\section{The bridge function of hard rods: limits and scaling}

\subsection{The closure and its lowest diagram}

Consider a uniform classical fluid of one component, with number density $\rho$, inverse temperature $\beta=1/k_BT$ and pair potential $v$. Numerals stand for positions, $f_{12}=e^{-\beta v(12)}-1$ is the Mayer function, $g$ is the pair distribution function and $h=g-1$. The direct correlation function $c^{(n)}$ is the $n$th functional derivative of $-\beta F_{\rm ex}$ with respect to the density, where $F_{\rm ex}$ is the excess free energy. With $c=c^{(2)}$, the Ornstein--Zernike equation gives the indirect correlation function
\begin{equation}\label{eq:oz}
\gamma(12)\equiv h(12)-c(12)=\rho\int c(13)\,h(32)\,d3 .
\end{equation}

A particle held fixed at 2 acts on the others as an external potential and produces the density profile $\rho g$. Join this profile to the uniform one along the path $\rho(1+\lambda h)$, $0\le\lambda\le1$, and define
\begin{equation}\label{eq:path}
\Phi(\lambda)=c^{(1)}\bigl(1;[\rho(1+\lambda h)]\bigr)-c^{(1)}\bigl(1;[\rho]\bigr)
=\sum_{n\ge1}\Phi_n\lambda^n .
\end{equation}
The Taylor coefficient $\Phi_n$ is $\rho^n/n!$ times the integral of the uniform fluid's $c^{(n+1)}$ against $n$ factors $h$, so $\Phi_1=\gamma$ by \eqref{eq:oz}. The equilibrium condition for the profile is $g=\exp[-\beta v+\Phi(1)]$, or
\begin{equation}\label{eq:closure}
g=\exp[-\beta v+\gamma+B],\qquad B=\Phi(1)-\Phi'(0).
\end{equation}
No approximation has entered: this is the exact closure, and $B$ is the bridge function. The cavity function $y=e^{\gamma+B}$ remains defined where $v$ is infinite. If the Taylor series converges at $\lambda=1$, then
\begin{equation}\label{eq:triplet}
B=\Phi_2+\Phi_3+\cdots,\qquad
\Phi_2=\frac{\rho^2}{2}\int c^{(3)}(1,3,4)\,h(32)\,h(42)\,d3\,d4 .
\end{equation}
We call $\Phi_2$ the triplet term. The cubic term in the virial expansion of $-\beta F_{\rm ex}$ is $\frac16\int\rho(1)\rho(3)\rho(4)f_{13}f_{14}f_{34}\,d1\,d3\,d4$, so $c^{(3)}=f_{13}f_{14}f_{34}+O(\rho)$. Since $h=f+O(\rho)$ and $\Phi_n=O(\rho^n)$,
\begin{equation}\label{eq:diagram}
B(12)=\frac{\rho^2}{2}\int f_{13}f_{14}f_{23}f_{24}f_{34}\,d3\,d4+O(\rho^3).
\end{equation}
The hypernetted-chain (HNC) closure sets $B=0$. The Percus--Yevick (PY) closure sets $y=1+\gamma$, that is, $B_{\rm PY}=\ln(1+\gamma)-\gamma$.

\subsection{Dimensional analysis}

For a potential with one length $\sigma$ and one energy $\epsilon$ in $D$ dimensions, the pure number $B$ depends on $r/\sigma$, $\rho\sigma^D$ and $\beta\epsilon$, where $r$ is the separation. Each integrated point of a diagram supplies one factor $\rho\sigma^D$. Hard rods of length $\sigma$ on an infinite line have $f=-1$ for $r<\sigma$ and $f=0$ beyond, so the temperature drops out. We use
\begin{equation}
x=\frac r\sigma,\qquad \eta=\rho\sigma<1,\qquad P=\frac{\eta}{1-\eta},
\end{equation}
and measure lengths in units of $\sigma$. The mean gap between neighbouring rods is $1/\rho-\sigma=\sigma/P$, so $P$ is the ratio of rod length to gap.

Write the diagram in \eqref{eq:diagram} as $\eta^2b(x)$. Its integrand is $(-1)^5$ when 3 and 4 each overlap both 1 and 2 and also overlap each other, and is zero otherwise. The first condition confines 3 and 4 to an interval of length $d=2-x$, a square of area $d^2$ in their joint plane. For $d<1$ the second condition follows from the first. For $d>1$ it removes two corners of total area $(d-1)^2$. Hence
\begin{equation}\label{eq:b}
b(x)=\begin{cases}
-\frac12(3-2x), & 0\le x\le1,\\
-\frac12(2-x)^2, & 1\le x\le2,\\
0, & x\ge2 .
\end{cases}
\end{equation}

\subsection{The bridge function at arbitrary density}

Percus's functional for hard rods with density profile $\varrho(z)$ is
\begin{equation}
\beta F_{\rm ex}=-\int\varrho(z)\ln[1-w(z)]\,dz,\qquad
w(z)=\int_{z-1}^{z}\varrho(z')\,dz' ,
\end{equation}
and its first derivative gives
\begin{equation}\label{eq:c1}
c^{(1)}(x)=\ln[1-w(x)]-\int_x^{x+1}\frac{\varrho(z)}{1-w(z)}\,dz .
\end{equation}
For $\varrho=\eta$ the excess chemical potential is $\beta\mu_{\rm ex}=\ln(1+P)+P$, and the pressure $p$ obeys $\beta p\sigma=P$.

To find the profile around a fixed rod, try the even function with $h=-1$ in the core $|x|<1$ and
\begin{equation}\label{eq:volterra}
h(x)=-P\int_{x-1}^{x}h(z)\,dz,\qquad x>1 .
\end{equation}
On the path $\varrho=\eta(1+\lambda h)$ this gives $1-w=(1-\eta)(1+\lambda h)$ for $z>1$, where the integrand of \eqref{eq:c1} therefore equals $P$. For $0<z<1$ one has $1-w=(1-\eta)(1+\lambda P)$, and the integrand is $P(1-\lambda)/(1+\lambda P)$. Thus
\begin{equation}\label{eq:Phi}
\Phi(\lambda)=\begin{cases}
\ln(1+\lambda P)+(1-x)\dfrac{\lambda P(1+P)}{1+\lambda P}, & 0\le x\le1,\\[1ex]
\ln[1+\lambda h(x)], & x>1 .
\end{cases}
\end{equation}
Outside the core $e^{\Phi(1)}=1+h$, so the trial function satisfies \eqref{eq:closure}. It is the equilibrium profile because the grand-potential functional is convex.

Equation \eqref{eq:volterra} gives $g(1^+)=1+P$ and, on differentiation,
\begin{equation}\label{eq:delay}
g'(x)=-P\,[g(x)-g(x-1)],\qquad x>1 .
\end{equation}
Hence $g=(1+P)e^{-P(x-1)}$ for $1<x\le2$. Equation \eqref{eq:delay} keeps $g$ positive and $w\ge0$ bounds it by $1+P$, so $-1<h\le P$ outside the core.

The slope of \eqref{eq:Phi} at $\lambda=0$ gives $1+\gamma=(1+P)[1+P(1-x)]$ in the core and $\gamma=h$ outside. Subtracting this slope from $\Phi(1)$ yields
\begin{equation}\label{eq:B}
B(x)=\begin{cases}
\ln(1+P)-P-P^2(1-x), & 0\le x\le1,\\
\ln[1+h(x)]-h(x), & x>1 .
\end{cases}
\end{equation}
Because $\ln(1+h)\le h$, the bridge function is nowhere positive. Its first zero lies where $g=1$, at
\begin{equation}\label{eq:zero}
x_0=1+\frac{\ln(1+P)}{P}.
\end{equation}

\subsection{Low density}

In the core, expansion of \eqref{eq:B} in $\eta$ gives
\begin{equation}\label{eq:series}
B=-\sum_{n\ge2}(n-1)\Bigl(\frac1n+1-x\Bigr)\eta^n
=\eta^2b(x)-\Bigl(\frac83-2x\Bigr)\eta^3+O(\eta^4).
\end{equation}
This series converges for all $\eta<1$. In the first shell, $1<x\le2$, we have $h=\eta d+\frac12\eta^2(d^2+2d-1)+O(\eta^3)$ with $d=2-x$. Inserting this in $B=-h^2/2+h^3/3-\cdots$ gives
\begin{equation}
B=-\frac12\eta^2d^2-\frac16\eta^3d\,(d^2+6d-3)+O(\eta^4).
\end{equation}
Both leading terms reproduce the direct integration \eqref{eq:b}.

For small $d$ the ratio of the second term to the first is close to $-\eta/d$. The lowest diagram thus dominates the first shell when $\eta\ll d$, and a crossover region of width $\eta$ borders $x=2$. That region contains the zero $x_0=2-\eta/2+O(\eta^2)$ and the point $x=2$, where $B=-\eta^4/8+O(\eta^5)$. Further out, iteration of \eqref{eq:volterra} for $P<1$ gives $|h|\le P^m$ for $x>m$, with $m$ a positive integer. Consequently $B=O(\eta^{2m})$ there.

The error of HNC follows from \eqref{eq:b}. By \eqref{eq:oz}, $\gamma$ through order $\eta^2$ is fixed by $h$ and $c$ through order $\eta$, which $B$ does not affect. Therefore $y_{\rm HNC}-y=-\eta^2b(x)+O(\eta^3)$. The contact theorem $\beta p/\rho=1+\eta g(1^+)$ then gives
\begin{equation}
\frac{\beta p_{\rm HNC}}{\rho}=1+\eta+\eta^2+\frac32\eta^3+O(\eta^4),
\end{equation}
whereas $\beta p/\rho=1/(1-\eta)$ has the cubic coefficient 1.

\subsection{The triplet term and the range of the resummation}

The Taylor coefficients of \eqref{eq:Phi} are
\begin{equation}\label{eq:Phin}
\Phi_n=(-1)^{n+1}\times\begin{cases}
P^n\bigl[1/n+(1+P)(1-x)\bigr], & 0\le x\le1,\\
h^n/n, & x>1 .
\end{cases}
\end{equation}
Outside the core the triplet term is $-h^2/2$. For $P<1$ we have $|h|<1$ there, and the series \eqref{eq:triplet} converges at every separation. For $P>1$ its terms grow without bound throughout the core and wherever $h>1$, which includes the layer $1<x<1+P^{-1}\ln[(1+P)/2]$. The boundary is $\eta=1/2$, where the mean gap equals the rod length. The divergence comes from the singularity of $\Phi$ at $\lambda=-1/P$ or $\lambda=-1/h$. That point lies off the path $0\le\lambda\le1$, and $B$ itself is smooth at $\eta=1/2$.

All terms of \eqref{eq:series} are negative, and $P-\ln(1+P)<P^2/2$. The two lowest approximations therefore bracket the bridge function in the core and at contact:
\begin{equation}
\Phi_2<B<\eta^2b<0,\qquad 0\le x\le1 .
\end{equation}
At contact $B=\ln(1+P)-P$, $\Phi_2=-P^2/2$ and $b=-1/2$, so that
\begin{equation}\label{eq:ratios}
\frac{\eta^2b}{B}=1-\frac43\eta+O(\eta^2),\qquad
\frac{\Phi_2}{B}=1+\frac23\eta+O(\eta^2).
\end{equation}
Resummation halves the leading relative error at contact and reverses its sign. With the unexpanded contact values, the relative error reaches 0.1 at $\eta=0.0762$ for the diagram and at $\eta=0.132$ for the triplet term. The diagram supplies half of $B$ at $\eta=0.412$, and the triplet term is twice $B$ at $\eta=0.619$.

Up to what density do the two lowest approximations follow the exact bridge function? The figure shows $-B$, $-\Phi_2$ and $-\eta^2b$ at contact, $x=1$, against $\eta$ on a logarithmic vertical scale: the three curves merge at low density and fan out as the rods are packed, the triplet term overshooting by a growing factor while the diagram stays below $1/2$. The exact curve lies between the other two throughout and passes smoothly through $\eta=1/2$, beyond which the series \eqref{eq:triplet} diverges at contact.

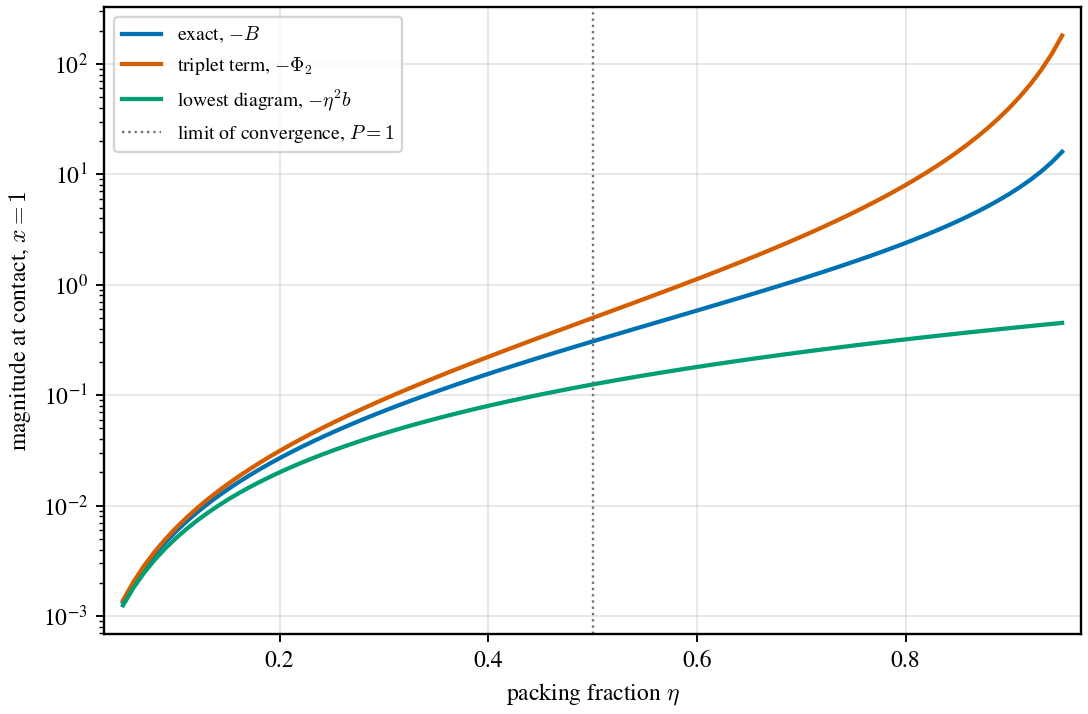

\subsection{High density}

As $\eta\to1$, $P$ diverges. In the core,
\begin{equation}
B=-(1-x)P^2-P+\ln P+\frac1P+O(P^{-2}).
\end{equation}
At fixed $x<1$ the bridge function grows as $P^2$, while the lowest diagram stays bounded and the triplet term grows as $P^3$. The leading term of $B$ cancels that of $\gamma$, leaving $\ln y=\ln(1+P)+P(1-x)$.

The terms in $P^2$ and $P$ are equal at $1-x=1/P$, one mean gap from contact. This suggests the scaled variable $u=P(1-x)$, positive in the core. At fixed $u$, equation \eqref{eq:B} gives
\begin{equation}
\frac BP=\frac{\ln P}{P}+O(P^{-1})-\begin{cases}
1+u, & u\ge0,\\
e^{u}, & u\le0 .
\end{cases}
\end{equation}
The limiting curve has a continuous value and slope at contact. It describes a layer of width $\sigma/P$, beyond which $B$ reaches its zero \eqref{eq:zero} at $u=-\ln(1+P)$.

Between this zero and $x=2$, $g$ falls from 1 to $(1+P)e^{-P}$. At the end of the first shell,
\begin{equation}
B(2)=B(1)+1-(1+P)e^{-P}.
\end{equation}
The ratio $B(2)/B(1)$ thus goes from $\eta^2/4$ at low density to 1 at close packing, although the lowest diagram vanishes at $x=2$. Dropping $B$ at fixed $\gamma$ multiplies the contact value of $g$ by $e^{-B(1)}=e^P/(1+P)$. This factor reaches $e$ at $\eta=0.682$, which marks the crossover from a small to a large bridge correction in the exponent of \eqref{eq:closure}.

\subsection{The Percus--Yevick closure}

Outside the core $\gamma=h$, so \eqref{eq:B} coincides with $B_{\rm PY}$. Inside, the Boltzmann factor makes $g$ vanish for any finite $B$. The hard-rod functions $h$ and $c$ therefore solve the PY equations at every $\eta<1$. The cavity functions differ in the core, where
\begin{equation}
B-B_{\rm PY}=u-\ln(1+u)=\begin{cases}
\frac12u^2-\frac13u^3+O(u^4), & u\ll1,\\
u-\ln u+O(u^{-1}), & u\gg1 .
\end{cases}
\end{equation}
At low density this is $\frac12\eta^2(1-x)^2$, the contribution of the two corners removed in deriving \eqref{eq:b}. To this order PY replaces $f_{34}$ by $-1$. The crossover $u=1$ first enters the core, at $x=0$, when $\eta=1/2$.

At full overlap $\ln y(0)=\ln(1+P)+P=\beta\mu_{\rm ex}$, whereas PY gives $2\ln(1+P)$. The ratio $B_{\rm PY}(0)/B(0)$ tends to $4/3$ at low density and behaves as $1+1/P$ at high density. The relative error in $B(0)$ thus vanishes at close packing, while the error in $\ln y(0)$ diverges as $P$.

\subsection{Large separation}

The Laplace transform of \eqref{eq:delay} gives
\begin{equation}
\int_0^\infty g(x)e^{-sx}\,dx=\frac{(1+P)e^{-s}}{s+P-Pe^{-s}} .
\end{equation}
Its poles are $s_j=W_j(Pe^P)-P$, where $W_j$ are the branches of the Lambert function. The pole $s_0=0$ gives the limit $g\to1$. For a positive argument $\operatorname{Re}W_j$ falls as $|j|$ grows, so the pair $s_{\pm1}=-\kappa\pm ik$ controls the decay of $h$. The modulus and phase of the pole condition give
\begin{equation}\label{eq:pole}
\ln\frac{-k}{\sin k}-k\cot k=P+\ln P,\qquad
\kappa=\ln\frac{-k}{P\sin k},\qquad \pi<k<2\pi .
\end{equation}
With amplitude $A$ and phase $\theta$ fixed by the residue, $h\simeq Ae^{-\kappa x}\cos(kx+\theta)$ at large $x$, and \eqref{eq:B} becomes
\begin{equation}
B\simeq-\frac12A^2e^{-2\kappa x}\cos^2(kx+\theta).
\end{equation}
The bridge function decays twice as fast as $h$. Since $\Phi_2/B=1+2h/3+O(h^2)$, the triplet term gives this tail at every density, including $\eta>1/2$.

For $P\to0$, $k$ stays bounded while $\kappa$ grows. Iterating $\kappa=\ln(1/P)+\ln|s_1+P|$ gives $\kappa=\ln(1/P)+\ln\ln(1/P)+o(1)$. For large $P$, expand the logarithm in $s_1+\ln(1+s_1/P)=2\pi i$ and use $1+1/P=1/\eta$ to obtain
\begin{equation}
k=2\pi\eta+O(P^{-3}),\qquad
\kappa=2\pi^2\eta(1-\eta)^2+O(P^{-4}).
\end{equation}
The decay length $\sigma/\kappa$ of $h$ equals the rod length at $\eta=0.645$. Near close packing three lengths separate: the contact layer $\sigma/P$, the rod length $\sigma$, and the range $\sigma/2\kappa\simeq\sigma P^2/4\pi^2$ of the bridge function.

\subsection{Numbers}

The table follows from \eqref{eq:b}, \eqref{eq:B}, \eqref{eq:Phin}, \eqref{eq:pole} and the definition of $B_{\rm PY}$.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$\eta$ & $P$ & $-\eta^2b(1)$ & $-B(1)$ & $-\Phi_2(1)$ & $-B(0)$ & $-B_{\rm PY}(0)$ & $\kappa$\\
\hline
0.1 & 0.111 & 0.00500 & 0.00575 & 0.00617 & 0.0181 & 0.0238 & 3.90\\
0.3 & 0.429 & 0.0450 & 0.0719 & 0.0918 & 0.256 & 0.327 & 2.40\\
0.5 & 1 & 0.125 & 0.307 & 0.500 & 1.31 & 1.61 & 1.53\\
0.7 & 2.33 & 0.245 & 1.13 & 2.72 & 6.57 & 7.70 & 0.808\\
0.9 & 9 & 0.405 & 6.70 & 40.5 & 87.7 & 94.4 & 0.157\\
\hline
\end{tabular}
\end{center}

For model rods of assumed length $\sigma=0.5$~nm at $T=300$~K, the resummed series \eqref{eq:triplet} ceases to converge in the core at $\rho=1$~nm$^{-1}$. The pressure there, a force in one dimension, is $k_BT/\sigma=51.7$~meV/nm. At $\eta=0.9$ the same model has a contact layer of width 0.0556~nm, and the envelope of its bridge function decays over 1.60~nm.